\section*{The irrelevant variable in the scaling of the transition width}

\paragraph{What scales.}
Let $B_c$ be the critical field, $\ell$ a microscopic length and $L\gg\ell$ the cut-off length. We take the Hall conductivity, counted from the lower plateau in units of $e^2/h$, to be a smooth function $G(x,u)$ with $\partial_xG>0$, where
\begin{equation}
x=\frac{B_c-B}{B_0}\left(\frac{L}{\ell}\right)^{1/\nu},\qquad
u=u_0\left(\frac{L}{\ell}\right)^{-y}.
\end{equation}
Here $\nu$ is the localisation-length exponent, $u$ the leading irrelevant variable ($y>0$), and $B_0$, $u_0$ are constants. The width $\Delta B$ is the field interval between $G=1/4$ and $G=3/4$. The assumption examined is $u=0$.

\paragraph{Where the assumption enters.}
At $u=0$ the two crossings lie at fixed values $x_-$ and $x_+$, so $\Delta B\propto L^{-1/\nu}$. Assign to a length $L$ the energy $U_0(\ell/L)^z$. Equating this to $k_BT$, $hf$ or $eEL$, for temperature $T$, frequency $f$ or electric field $E$, gives $L\propto T^{-1/z}$, $f^{-1/z}$ or $E^{-1/(1+z)}$. We take as cut-off the shortest of these lengths and the bar width $W$, with the same $G$ for each. Frequency thus replaces temperature when $hf>k_BT$, and the four regimes give
\begin{equation}\label{eq:laws}
\Delta B\propto T^{\kappa},\quad f^{\kappa},\quad E^{1/[\nu(1+z)]},\quad W^{-1/\nu},
\qquad \kappa=\frac{1}{z\nu}=\frac{p}{2\nu},
\end{equation}
with $p=2/z$. If $\rho_{xy}$ also depends on $x$ alone, each field derivative supplies a factor $L^{1/\nu}$, so $\max|d^n\rho_{xy}/dB^n|\propto T^{-n\kappa}$.

\paragraph{Dropping it.}
Write $G=G_0(x)+uG_1(x)+O(u^2)$. At fixed $G$ each crossing moves by $-uG_1/G_0'$, whence
\begin{equation}
\Delta B=B_0(x_+-x_-)\left(\frac{L}{\ell}\right)^{-1/\nu}\bigl[1+cu+O(u^2)\bigr],
\qquad
c=-\frac{\bigl[G_1/G_0'\bigr]_{x_-}^{x_+}}{x_+-x_-}.
\end{equation}
Since $du/d\ln L=-yu$,
\begin{equation}
-\frac{d\ln\Delta B}{d\ln L}=\frac{1+\delta}{\nu},\qquad
\delta=\nu ycu+O(u^2).
\end{equation}
By the chain rule, each exponent of $\Delta B$ in \eqref{eq:laws} is multiplied by $1+\delta$, evaluated at the prevailing cut-off. The correction vanishes as $T^{y/z}$, $f^{y/z}$, $E^{y/(1+z)}$ or $W^{-y}$.

\paragraph{How large it is.}
Model a GaAs Hall bar by
\begin{equation}
G=\frac12\left[1+\tanh\frac{x}{1+u}\right].
\end{equation}
The crossings scale as $1+u$, so $c=1$ and, unexpanded, $\delta=\nu yu/(1+u)$. Assume $\nu=2.4$, $y=0.4$, $z=1$, $u_0=1$ and $B_c=5$~T. Assume also $\ell=\sqrt{\hbar/eB_c}=11.5$~nm and $U_0=e^2/(4\pi\varepsilon_0\varepsilon_r\ell)=9.75$~meV, with $\varepsilon_r=12.87$ (compiled room-temperature value, Rakita 2019, assumed unchanged on cooling). The following results are the model's.

\begin{center}
\begin{tabular}{lccc}
Cut-off & $u$ & $\delta$, first order & $\delta$, unexpanded\\
\hline
$W_1=10~\mu$m & 0.067 & 6.4\,\% & 6.0\,\%\\
$W_2=64~\mu$m & 0.032 & 3.0\,\% & 3.0\,\%\\
$T=1$~K & 0.15 & 14.5\,\% & 12.6\,\%
\end{tabular}
\end{center}

The first two rows require saturation, that is, temperatures below 0.13~K and 0.020~K respectively. In the third, $L=1.30~\mu$m is shorter than either width. The same length, and hence the same correction, results from $f=20.8$~GHz or $E=66.4$~V/m.

\paragraph{What a power-law fit returns.}
A line through the saturated widths of the two bars on logarithmic axes gives
\begin{equation}
\frac{1}{\nu_{\rm app}}=\frac1\nu+\frac{\ln\{[1+u(W_1)]/[1+u(W_2)]\}}{\ln(W_2/W_1)},
\end{equation}
so $\nu_{\rm app}=2.30$ instead of 2.4. The local thermal exponent at 1~K is 0.469 instead of $\kappa=0.417$. Dividing the magnitude of the local size exponent by the thermal one gives
\begin{equation}
z_{\rm app}=z\,\frac{1+\delta_W}{1+\delta_T},
\end{equation}
where the subscripts name the cut-off. For the wider bar and 1~K this is 0.914. The correction cancels from $z_{\rm app}$ when both slopes are taken at the same $L$.

Compared with the constant $\kappa=0.417$ expected for $u=0$, the model's local thermal exponent $\kappa(1+\delta_T)$ is larger at every temperature plotted, and the excess falls on cooling only about as $T^{y/z}$. The curves are for $\nu=2.4$, $y=0.4$, $z=1$ and $u_0=1$, and apply to the wider bar, which saturates only below 0.020~K. The first-order form of $\delta_T$ lies above the unexpanded one, by a gap that widens as $T$, and with it $u$, increases.

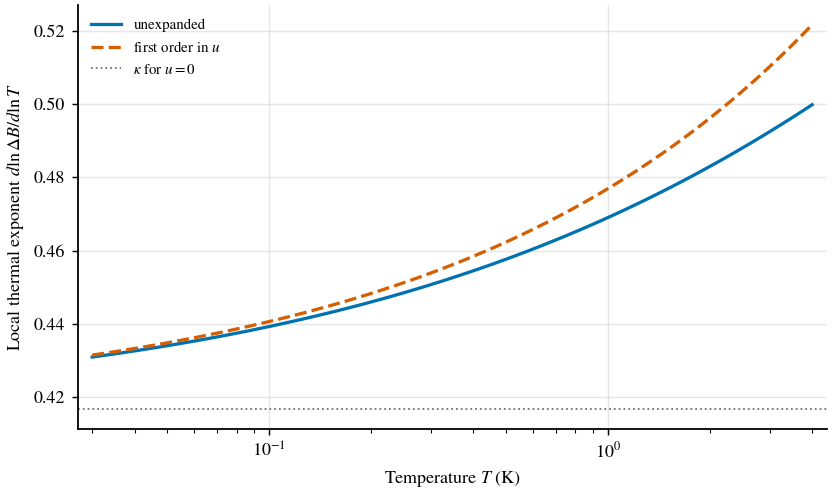

